# The Coulson–Fischer point of a two-orbital, two-electron bond

**Conventions.** Two electrons move in the field of two equal centres held at a distance $R$. Atomic units are used (bohr $a_0$, hartree $E_h$). The Hamiltonian is $h(1)+h(2)+1/r_{12}$, with $h$ real, spin-free and symmetric under inversion. The repulsion of the centres depends on $R$ alone and is left out of all energies.

The basis consists of two real orthonormal orbitals, $g$ even and $u$ odd under inversion. With $(ij|kl)=\iint i(1)j(1)\,r_{12}^{-1}\,k(2)l(2)\,d^3r_1\,d^3r_2$, define

$$J_{gg}=(gg|gg),\quad J_{uu}=(uu|uu),\quad J=(gg|uu),\quad K=(gu|gu),\quad \Delta h=h_{uu}-h_{gg}.$$

The trial functions are single determinants with one $\alpha$ and one $\beta$ electron.

## Problem 1. The restricted solution

Show that $g^2$ solves the restricted Hartree–Fock (RHF) equations, and find its energy and orbital energies. Determine the signs of $K$ and of $C=J_{gg}+J_{uu}-2J$.

**Solution.** An integral with an odd number of factors $u$ changes sign under inversion, so $h_{gu}=(gg|gu)=(uu|gu)=0$. The Fock matrix of $g^2$ is

$$F_{ij}=h_{ij}+2(ij|gg)-(ig|gj).$$

Hence $F_{gu}=0$, and $g$ is self-consistent at every $R$. The total energy and the diagonal elements of $F$ are

$$E_{\rm RHF}=2h_{gg}+J_{gg},\qquad \varepsilon_g=h_{gg}+J_{gg},\qquad \varepsilon_u=h_{uu}+2J-K. \tag{1}$$

The Coulomb kernel has the positive Fourier transform $4\pi/k^2$, so the Coulomb integral of a nonzero real density with itself is positive. $K$ is this integral for the density $gu$, and $C$ is this integral for $g^2-u^2$. Therefore $K>0$ and $C\ge0$.

## Problem 2. The energy of a general determinant

Up to an overall phase, a normalised orbital for spin $\sigma=\alpha,\beta$ has the form

$$\phi_\sigma=\cos\theta_\sigma\,g+e^{i\gamma_\sigma}\sin\theta_\sigma\,u.$$

Find the energy of the determinant built from $\phi_\alpha$ and $\phi_\beta$.

**Solution.** Electrons of opposite spin have no exchange term. The energy is the sum of two one-electron energies and the Coulomb integral between $|\phi_\alpha|^2$ and $|\phi_\beta|^2$. With $w_\sigma=\sin^2\theta_\sigma$,

$$\langle\phi_\sigma|h|\phi_\sigma\rangle=h_{gg}+w_\sigma\Delta h,$$

$$|\phi_\sigma|^2=(1-w_\sigma)g^2+w_\sigma u^2+\sin2\theta_\sigma\cos\gamma_\sigma\;gu.$$

The even parts of the two densities contribute

$$(1-w_\alpha)(1-w_\beta)J_{gg}+w_\alpha w_\beta J_{uu}+(w_\alpha+w_\beta-2w_\alpha w_\beta)J.$$

The odd parts interact through $K$, and the even–odd terms vanish by Problem 1. Collecting terms gives

$$E=E_{\rm RHF}+(\Delta h-J_{gg}+J)(w_\alpha+w_\beta)+Cw_\alpha w_\beta+K\sin2\theta_\alpha\sin2\theta_\beta\cos\gamma_\alpha\cos\gamma_\beta. \tag{2}$$

## Problem 3. The three stability roots

Expand (2) to second order about the RHF solution in the variables $x_\sigma=\theta_\sigma\cos\gamma_\sigma$ and $y_\sigma=\theta_\sigma\sin\gamma_\sigma$. The stability roots are defined as the eigenvalues of this quadratic form, which are half those of the Hessian. Find, identify and order them.

**Solution.** To second order $w_\sigma=x_\sigma^2+y_\sigma^2$, and the term in $C$ is of fourth order. By (1), $\Delta h-J_{gg}+J=\varepsilon_u-\varepsilon_g-J+K$. Thus

$$E^{(2)}=(\varepsilon_u-\varepsilon_g-J+K)(x_\alpha^2+x_\beta^2+y_\alpha^2+y_\beta^2)+4Kx_\alpha x_\beta.$$

The coordinates $x_\pm=(x_\alpha\pm x_\beta)/\sqrt2$ turn $4x_\alpha x_\beta$ into $2(x_+^2-x_-^2)$, so that

$$E^{(2)}=\lambda_s x_+^2+\lambda_c\,(y_\alpha^2+y_\beta^2)+\lambda_t x_-^2,$$

$$\begin{aligned}\lambda_s&=\varepsilon_u-\varepsilon_g-J+3\cdot K,\\ \lambda_c&=\varepsilon_u-\varepsilon_g-J+K,\\ \lambda_t&=\varepsilon_u-\varepsilon_g-J-K.\end{aligned} \tag{3}$$

- **Singlet root $\lambda_s$.** Along $x_+$ both spins keep a common real orbital. The first-order change of the wavefunction has the symmetric spatial factor $u(1)g(2)+g(1)u(2)$ and is a singlet.
- **Complex root $\lambda_c$.** The two directions $y_\alpha$ and $y_\beta$ make the orbitals complex and share one root.
- **Triplet root $\lambda_t$.** Along $x_-$ the two spins rotate in opposite senses. The first-order change has the antisymmetric spatial factor $u(1)g(2)-g(1)u(2)$ and is a triplet.

Since $K>0$, the order is $\lambda_t<\lambda_c<\lambda_s$, with equal spacings $2\cdot K$. The RHF solution is a local minimum for $\lambda_t>0$ and is unstable for $\lambda_t<0$. When stability is lost, the triplet root is the first to vanish.

## Problem 4. The unrestricted branch

(a) Minimise the energy along $\theta_\alpha=-\theta_\beta=\theta$, $\gamma_\alpha=\gamma_\beta=0$, and locate the Coulson–Fischer point, where the unrestricted (UHF) solution splits from RHF.

(b) Find $\langle\hat{\mathbf S}^2\rangle$ on this branch.

(c) Let the integrals be smooth in $R$, and let $\lambda_t$ vanish at $R_c$ with slope $\lambda_t'<0$. Describe how the two energy curves join.

**Solution.** (a) Put $w=\sin^2\theta$, so that $\sin^22\theta=4w(1-w)$. Equation (2) becomes

$$E=E_{\rm RHF}+2\lambda_t w+Dw^2,\qquad D=C+4\cdot K>0.$$

For $\lambda_t\ge0$ the minimum on $0\le w\le1$ lies at $w=0$. For $-D<\lambda_t<0$ it lies inside the interval:

$$w=-\frac{\lambda_t}{D},\qquad E_{\rm UHF}=E_{\rm RHF}-\frac{\lambda_t^2}{D}. \tag{4}$$

Equation (2) is even in each phase and unchanged by $(\theta_\alpha,\theta_\beta)\to(-\theta_\beta,-\theta_\alpha)$. Its derivatives across the path therefore vanish, and (4) is stationary with respect to all four variables. The two signs of $\theta$ give two solutions of equal energy that differ by an exchange of the spins.

The branch leaves RHF at $\lambda_t=0$. By (3) and (1), the Coulson–Fischer condition is

$$\boxed{\varepsilon_u-\varepsilon_g=J+K\quad\Longleftrightarrow\quad h_{uu}-h_{gg}=J_{gg}-J+2\cdot K.} \tag{5}$$

(b) The orbital overlap is $\langle\phi_\alpha|\phi_\beta\rangle=\cos2\theta$. The antisymmetric part of $\phi_\alpha(1)\phi_\beta(2)$ has the squared norm $\tfrac12(1-\cos^22\theta)$, which is the triplet weight of the determinant. A triplet has $\hat{\mathbf S}^2=2$ and a singlet has $\hat{\mathbf S}^2=0$, so

$$\langle\hat{\mathbf S}^2\rangle=\sin^22\theta=4w(1-w). \tag{6}$$

(c) To leading order in $R-R_c>0$, with $D$ taken at $R_c$, equation (4) gives

$$w=\frac{|\lambda_t'|}{D}(R-R_c),\qquad E_{\rm UHF}-E_{\rm RHF}=-\frac{\lambda_t'^2}{D}(R-R_c)^2.$$

The mixing angle grows as $(R-R_c)^{1/2}$. The energy and its slope are continuous at $R_c$, while the second derivative changes by $-2\lambda_t'^2/D$.

## Problem 5. Integrals for the valence pair of Li₂

Model Li₂ as two valence electrons and two frozen Li⁺ cores at $A$ and $B$. The whole effect of a core on a valence electron is represented by the local potential $-\operatorname{erf}(\sqrt b\,r)/r$, which is the attraction of a unit Gaussian charge of exponent $b$. Each atom carries one valence function,

$$\chi_A=(2a/\pi)^{3/4}e^{-a|\mathbf r-\mathbf A|^2},$$

and likewise $\chi_B$. The assumed parameters of this model are $a$ = 0.04 $a_0^{-2}$ and $b$ = 0.2 $a_0^{-2}$. Express the integrals in (3) and (4) as functions of $R$.

**Solution.** The density $\chi_A^2$ is a unit Gaussian charge of exponent $2a$. By the Gaussian product theorem, $\chi_A\chi_B$ is such a charge at the bond midpoint, multiplied by the overlap

$$S=e^{-aR^2/2}.$$

Two unit Gaussian charges of exponents $p$ and $q$ at a distance $d$ have the Coulomb integral

$$f_\nu(d)=\frac2\pi\int_0^\infty e^{-k^2/4\nu}\,\frac{\sin kd}{kd}\,dk=\frac{\operatorname{erf}(\sqrt\nu\,d)}{d},\qquad \nu=\frac{pq}{p+q},$$

with $f_\nu(0)=2\sqrt{\nu/\pi}$. For two valence densities $\nu=a$. For a valence density and a core, $\nu$ takes the value $\mu=2ab/(2a+b)$.

The kinetic integral is

$$\tfrac12\int\nabla\chi_A\cdot\nabla\chi_B\,d^3r=2a^2S\left(\frac{3}{4a}-\frac{R^2}{4}\right),$$

which reduces to $3a/2$ for coincident centres. Adding the attraction of both cores gives

$$h_{AA}=\tfrac32a-f_\mu(0)-f_\mu(R),\qquad h_{AB}=S\left[\tfrac a2(3-aR^2)-2f_\mu(R/2)\right].$$

The four distinct repulsion integrals are

$$\begin{aligned}U&=(AA|AA)=f_a(0), & V&=(AA|BB)=f_a(R),\\ L&=(AA|AB)=Sf_a(R/2), & X&=(AB|AB)=S^2U.\end{aligned}$$

The symmetry orbitals are $g,u=(\chi_A\pm\chi_B)/\sqrt{2(1\pm S)}$, with the upper sign for $g$. Their products are

$$g^2,\,u^2=\frac{\chi_A^2+\chi_B^2\pm2\chi_A\chi_B}{2(1\pm S)},\qquad gu=\frac{\chi_A^2-\chi_B^2}{2\sqrt{1-S^2}}.$$

Expanding the integrals term by term yields

$$\begin{aligned}h_{gg},\,h_{uu}&=\frac{h_{AA}\pm h_{AB}}{1\pm S}, & J_{gg},\,J_{uu}&=\frac{U+V\pm4L+2X}{2(1\pm S)^2},\\ J&=\frac{U+V-2X}{2(1-S^2)}, & K&=\frac{U-V}{2(1-S^2)}.\end{aligned} \tag{7}$$

## Problem 6. The Coulson–Fischer point of the Li₂ model

(a) Evaluate the roots and the UHF solution at $R$ = 3, 5, 8 and 12 $a_0$.

(b) Find $R_c$ and the change of curvature there.

(c) Find the limit $R\to\infty$.

**Solution.** (a) Insert (7) into (1), (3), (4) and (6). At the first distance $\lambda_t>0$, so $w=0$. At the other three $-D<\lambda_t<0$, so (4) applies. Energies are in $E_h$.

| $R/a_0$ | $\lambda_s$ | $\lambda_c$ | $\lambda_t$ | $w$ | $E_{\rm UHF}-E_{\rm RHF}$ | $\langle\hat{\mathbf S}^2\rangle$ |
|---|---|---|---|---|---|---|
| 3 | 0.1845 | 0.1038 | 0.0232 | 0 | 0 | 0 |
| 5 | 0.1605 | 0.0701 | -0.0203 | 0.099 | -0.0020 | 0.358 |
| 8 | 0.1432 | 0.0309 | -0.0814 | 0.346 | -0.0282 | 0.906 |
| 12 | 0.1519 | 0.0090 | -0.1338 | 0.467 | -0.0625 | 0.996 |

The singlet and complex roots are positive at all four distances. The triplet root changes sign between the first two.

(b) Solving (5) numerically in that interval gives the Coulson–Fischer point of the model:

**$R_c$ = 4.10 $a_0$ = 2.17 Å.**

At this distance the overlap is $S$ = 0.714, and the integrals in $E_h$ are:

| $h_{gg}$ | $h_{uu}$ | $J_{gg}$ | $J_{uu}$ | $J$ | $K$ |
|---|---|---|---|---|---|
| -0.4297 | -0.3145 | 0.2127 | 0.1801 | 0.1830 | 0.0427 |

Both $h_{uu}-h_{gg}$ and $J_{gg}-J+2\cdot K$ equal 0.1152 $E_h$. Equivalently, the orbital gap $\varepsilon_u-\varepsilon_g$ equals $J+K$ = 0.2257 $E_h$, so the instability sets in while the gap is still open. The other roots are $\lambda_c=2\cdot K$ = 0.0854 $E_h$ and $\lambda_s=4\cdot K$ = 0.1709 $E_h$.

With $\lambda_t'$ = −0.0222 $E_h/a_0$ and $D$ = 0.198 $E_h$, the second derivative of the energy changes by −0.00499 $E_h/a_0^2$ on passing to the UHF branch.

(c) As $R\to\infty$, the quantities $S$, $V$, $L$, $X$ and $h_{AB}$ vanish. Both $h_{gg}$ and $h_{uu}$ tend to the valence energy of one model atom, $E_{\rm at}=\tfrac32a-f_\mu(0)$ = -0.2097 $E_h$. By (7), $J_{gg}$, $J_{uu}$, $J$ and $K$ all tend to $U/2$. Consequently

$$\lambda_s\to U,\qquad \lambda_c\to0,\qquad \lambda_t\to-U,\qquad D\to2U.$$

Equations (4) and (6) then give $w\to\tfrac12$ and $\langle\hat{\mathbf S}^2\rangle\to1$. The two orbitals become $(g\pm u)/\sqrt2$, which in this limit are $\chi_A$ and $\chi_B$, and

$$E_{\rm RHF}\to2E_{\rm at}+\tfrac12U,\qquad E_{\rm UHF}\to2E_{\rm at}.$$

The RHF energy of the model ends $U/2$ = 3.07 eV above that of two separate atoms. The UHF solution dissociates into two neutral atoms, with equal singlet and triplet weights.

Only the triplet root crosses zero, at $R_c$ = 4.10 $a_0$, when the three roots (3) are plotted against $R$ for $a$ = 0.04 $a_0^{-2}$ and $b$ = 0.2 $a_0^{-2}$. The complex root stays midway between the other two and falls to zero from above. At large $R$ the singlet and triplet roots move slowly towards their limits $\pm U$, with $U$ = 0.2257 $E_h$.

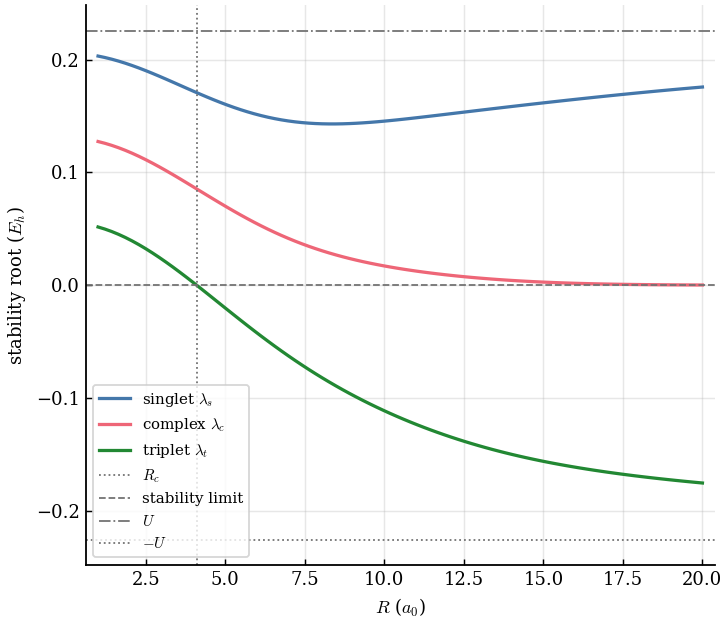

